\section*{Mixing of $J$ in the Stark effect of a symmetric top}

\textbf{Problem.} The first-order Stark shift $-\mu\mathcal{E}KM/[J(J+1)]$ of a symmetric top rests on the assumption that $J$ remains a good quantum number in the field.
(a) Derive the shift and show where the assumption enters.
(b) Drop the assumption and derive the first correction.
(c) Apply the result to the microwave line $J=1\to2$, $K=1$.
(d) Evaluate the correction for a model of propyne.
(e) Find its effect on a dipole moment deduced from the spectrum.

\subsection*{Premises and conventions}

The molecule is a rigid symmetric top with rotational constants $A$ and $B$ in frequency units. It has a fixed dipole moment $\mu$ along its symmetry axis $z$, no polarizability and no spin couplings. A uniform static field $\mathcal{E}$ points along the space-fixed axis $Z$. With angular momenta in units of $\hbar$,
\begin{equation}
H=hB\,\mathbf{J}^2+h(A-B)J_z^2-\mu\mathcal{E}\cos\theta .
\label{eq:H}
\end{equation}
The Euler angles $(\phi,\theta,\chi)$ follow the $zyz$ convention, and $D^J_{MK}=e^{-iM\phi}d^J_{MK}(\theta)e^{-iK\chi}$ with Condon--Shortley phases. The field-free states and energies are
\begin{equation}
\langle\phi\theta\chi|JKM\rangle=\sqrt{\frac{2J+1}{8\pi^2}}\,D^{J*}_{MK},
\qquad
E_{JK}=hBJ(J+1)+h(A-B)K^2 ,
\end{equation}
where the integers $K$ and $M$ are the projections of $\mathbf{J}$ on $z$ and $Z$.

\subsection*{(a) Where the assumption enters}

In a matrix element of $D^{k*}_{pq}$ the bra supplies the factor $D^{J'}_{M'K'}=(-1)^{M'-K'}D^{J'*}_{-M',-K'}$. The integral of three rotation matrices over the Euler angles is $8\pi^2$ times a product of two $3j$ symbols. This product is real, so the integral of the three conjugates has the same value, and
\begin{equation}
\begin{split}
\langle J'K'M'|D^{k*}_{pq}|JKM\rangle
={}&(-1)^{M'-K'}\sqrt{(2J+1)(2J'+1)}\\
&\times\begin{pmatrix}J'&k&J\\-M'&p&M\end{pmatrix}
\begin{pmatrix}J'&k&J\\-K'&q&K\end{pmatrix}.
\end{split}
\label{eq:dc}
\end{equation}
For $\cos\theta=D^{1*}_{00}$ the $3j$ symbols require $M'=M$, $K'=K$ and $|J'-J|\le1$. The symbols needed are
\begin{align}
\begin{pmatrix}J&1&J\\-M&0&M\end{pmatrix}
&=\frac{(-1)^{J-M}M}{\sqrt{J(J+1)(2J+1)}},\\
\begin{pmatrix}J&1&J-1\\-M&0&M\end{pmatrix}
&=(-1)^{J-M}\sqrt{\frac{J^2-M^2}{J(4J^2-1)}},
\end{align}
and the same two with $K$ in place of $M$. In Eq.~\eqref{eq:dc} the phases combine to $(-1)^{2J-2K}=1$, which gives
\begin{align}
c_J&\equiv\langle JKM|\cos\theta|JKM\rangle=\frac{KM}{J(J+1)},
\label{eq:c}\\
a_J&\equiv\langle JKM|\cos\theta|J-1,K,M\rangle
=\frac{1}{J}\sqrt{\frac{(J^2-K^2)(J^2-M^2)}{4J^2-1}} .
\label{eq:a}
\end{align}
For $J=0$ the triangle rule gives $c_0=0$.

The Hamiltonian therefore separates into blocks of fixed $K$ and $M$, with $J\ge\max(|K|,|M|)$. The term $h(A-B)K^2$ is constant within a block. Subtracting it and dividing by $hB$ leaves a real symmetric tridiagonal matrix $W$:
\begin{equation}
W_{JJ}=J(J+1)-\lambda c_J,\qquad
W_{J,J-1}=-\lambda a_J,\qquad
\lambda=\frac{\mu\mathcal{E}}{hB}.
\label{eq:W}
\end{equation}

\emph{The assumption enters here.} Treating $J$ as a good quantum number means discarding the off-diagonal elements $-\lambda a_J$. The states $|JKM\rangle$ are then eigenstates in the field, with $\langle\cos\theta\rangle=c_J$ and the shift
\begin{equation}
\Delta E^{(1)}=-\mu\mathcal{E}\,\frac{KM}{J(J+1)} .
\label{eq:first}
\end{equation}

\subsection*{(b) The first correction}

States that are degenerate through the sign of $K$ or the value of $M$ lie in different blocks, so nondegenerate perturbation theory applies within each block. The operator $\cos\theta$ has norm $1$, and the unperturbed levels $J(J+1)$ are at least $2$ apart. By Kato's theorem the series for a level converges when the norm of the perturbation is below half the gap to its neighbours. We take $\lambda<1$, which meets this condition.

Level $J$ lies $2J$ above level $J-1$ and $2(J+1)$ below level $J+1$. With the labels $K$ and $M$ suppressed, the perturbed state is
\begin{equation}
|\psi_J\rangle=|J\rangle
+\lambda\left[\frac{a_{J+1}}{2(J+1)}|J+1\rangle-\frac{a_J}{2J}|J-1\rangle\right]+O(\lambda^2).
\label{eq:psi}
\end{equation}
Here and below, the term from $J-1$ is omitted for the lowest level of a block. The second-order change of the eigenvalue of $W$ is the matrix element of $-\lambda\cos\theta$ between $\langle J|$ and the first-order part of this state. It equals $\lambda^2s_J$, where
\begin{equation}
s_J=\frac{a_J^2}{2J}-\frac{a_{J+1}^2}{2(J+1)} .
\label{eq:s}
\end{equation}
The lower neighbour pushes the level up and the upper neighbour pushes it down. Inserting Eq.~\eqref{eq:a} and multiplying by $hB$ gives the correction to Eq.~\eqref{eq:first}:
\begin{equation}
\begin{split}
\Delta E^{(2)}=\frac{\mu^2\mathcal{E}^2}{2hB}\Biggl\{
&\frac{(J^2-K^2)(J^2-M^2)}{J^3(2J-1)(2J+1)}\\
&-\frac{[(J+1)^2-K^2][(J+1)^2-M^2]}{(J+1)^3(2J+1)(2J+3)}\Biggr\}.
\end{split}
\label{eq:second}
\end{equation}
It is even in $K$ and in $M$, and independent of $A$.

The eigenvalue of $W$ is thus $w_J=J(J+1)-\lambda c_J+\lambda^2s_J+O(\lambda^3)$. The Hellmann--Feynman theorem gives the corrected orientation,
\begin{equation}
\langle\cos\theta\rangle=-\frac{\partial w_J}{\partial\lambda}
=\frac{KM}{J(J+1)}-2\lambda s_J+O(\lambda^2).
\label{eq:orient}
\end{equation}

\subsection*{(c) The line $J=1\to2$, $K=1$}

Take the microwave field parallel to the static field. Its coupling is then proportional to $\cos\theta$, so $\Delta K=\Delta M=0$, and the components have the frequencies $\nu_M=B(w_2-w_1)$ with $M=0,\pm1$. The blocks with $K=-1$ give the same frequencies with $M$ reversed.

For $K=1$, Eq.~\eqref{eq:c} gives $c_1=M/2$ and $c_2=M/6$. Equation~\eqref{eq:s} gives
\begin{align}
M=\pm1:&\quad s_1=-\frac{3}{80},\quad s_2=\frac{3}{80}-\frac{32}{945}=\frac{11}{3024},\\
M=0:&\quad s_1=-\frac{1}{20},\quad s_2=\frac{1}{20}-\frac{4}{105}=\frac{1}{84}.
\end{align}
Writing $\sigma_M=s_2-s_1$, we obtain
\begin{equation}
\nu_M=4B+M\frac{\mu\mathcal{E}}{3h}+\sigma_M\frac{\mu^2\mathcal{E}^2}{h^2B}+O(B\lambda^3),
\qquad
\sigma_{\pm1}=\frac{311}{7560},\quad\sigma_0=\frac{13}{210}.
\label{eq:nu}
\end{equation}
The first-order pattern is a symmetric triplet with a fixed centre. The correction moves all three components upward, and it moves the central one most. For the outer components its ratio to the magnitude of the first-order shift is
\begin{equation}
r=3\sigma_{\pm1}\lambda=\frac{311}{2520}\,\frac{\mu\mathcal{E}}{hB}.
\label{eq:r}
\end{equation}
For $M=0$ the first-order shift vanishes, and the correction is the leading Stark effect.

\subsection*{(d) Size of the correction}

Represent a process gas of the propyne type by a model top with the assumed parameters $B$ = 8.5 GHz and $\mu$ = 0.8 D. All numbers below belong to this model. Its zero-field line lies at $4B$ = 34 GHz.

The table lists the terms of Eq.~\eqref{eq:nu} at three fields, each with $\lambda<1$. Its last row is the remainder for $M=+1$: the frequency found by diagonalising the matrix~\eqref{eq:W} in the basis $J=1,\dots,12$, minus the frequency through second order.

\begin{center}
\begin{tabular}{lrrr}
\hline
$\mathcal{E}$ (V/cm) & 500 & 2000 & 5000\\
\hline
$\lambda$ & 0.0237 & 0.0948 & 0.237\\
First order, $M=+1$ (MHz) & 67.1 & 268 & 671\\
Second order, $M=\pm1$ (MHz) & 0.196 & 3.14 & 19.6\\
Second order, $M=0$ (MHz) & 0.295 & 4.72 & 29.5\\
Ratio $r$ (\%) & 0.292 & 1.17 & 2.92\\
Remainder, $M=+1$ (kHz) & −0.653 & −41.7 & −647\\
\hline
\end{tabular}
\end{center}

At each field the remainder is smaller in magnitude than a twentieth of the second-order term for $M=+1$.

At 2000 V/cm, Eq.~\eqref{eq:psi} gives the state $J=K=M=1$ an admixture of $J=2$ with amplitude $\lambda a_2/4$ = 0.00918. By Eq.~\eqref{eq:orient} its orientation rises from $1/2$ to $1/2+3\lambda/40$ = 0.507.

For a frequency resolution $\delta\nu$, the second-order term equals $\delta\nu$ at the field
\begin{equation}
\mathcal{E}_M^{*}=\frac{h}{\mu}\sqrt{\frac{B\,\delta\nu}{\sigma_M}} .
\end{equation}
With $\delta\nu$ = 100 kHz this field is 291 V/cm for the central component and 357 V/cm for the outer ones. The correction therefore exceeds this resolution at all three tabulated fields.

\subsection*{(e) Effect on a deduced dipole moment}

If the shift of the component $M=+1$ is interpreted with the first-order formula, Eq.~\eqref{eq:nu} gives the apparent moment
\begin{equation}
\mu_{\mathrm{one}}=\frac{3h(\nu_{+1}-4B)}{\mathcal{E}}
=\mu\left[1+r+O(\lambda^2)\right].
\end{equation}

A symmetry of the matrix~\eqref{eq:W} removes the error $r$. Reversing both $M$ and $\lambda$ leaves its diagonal unchanged and reverses its off-diagonal elements. The change of basis $|J\rangle\to(-1)^J|J\rangle$ restores their sign without altering the eigenvalues. Hence $\nu_{-1}(\lambda)=\nu_{+1}(-\lambda)$, and the separation of the outer components is odd in $\lambda$. All even orders cancel in it, so that
\begin{equation}
\mu_{\mathrm{pair}}=\frac{3h(\nu_{+1}-\nu_{-1})}{2\mathcal{E}}
=\mu\left[1+O(\lambda^2)\right].
\end{equation}
With the frequencies from the diagonalisation at 2000 V/cm, $\mu_{\mathrm{one}}$ exceeds the model's dipole moment by 1.15\,\%, whereas $\mu_{\mathrm{pair}}$ falls short of it by 0.0156\,\%.

The magnitude of the relative error in the deduced dipole moment is plotted against the field on logarithmic axes, with the frequencies from the diagonalisation for $B$ = 8.5 GHz and $\mu$ = 0.8 D and with $\lambda<1$ throughout. The excess of $\mu_{\mathrm{one}}$ follows the estimate $r$ of Eq.~\eqref{eq:r}, which is linear in $\mathcal{E}$, and drops slightly below it at the highest fields. The deficit of $\mu_{\mathrm{pair}}$ grows as $\mathcal{E}^2$ but remains the smaller error over the whole range.

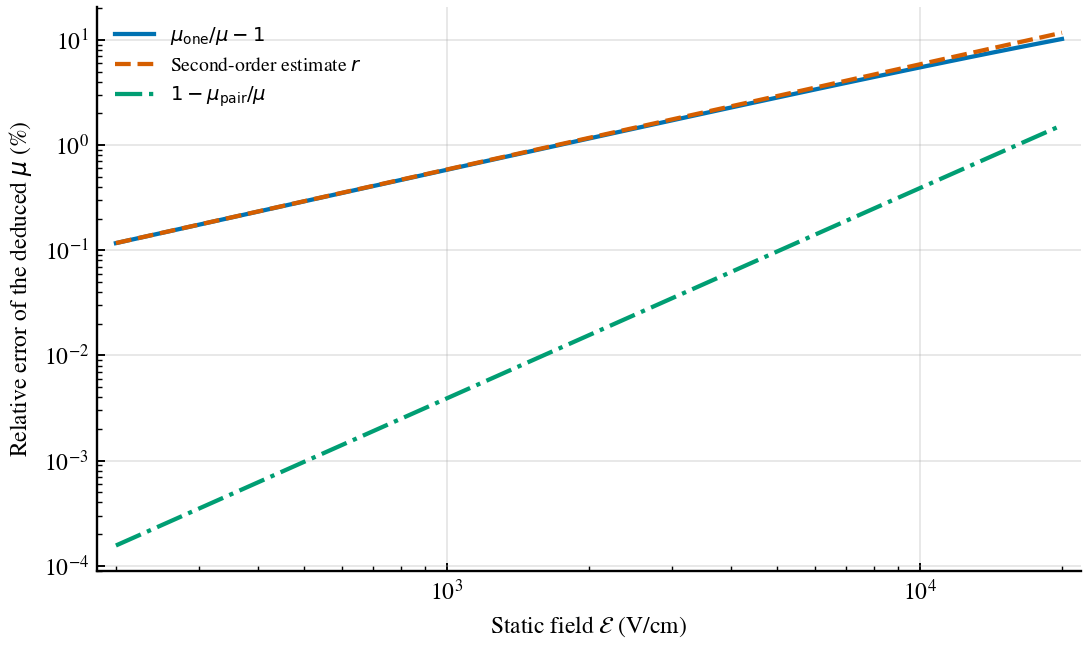

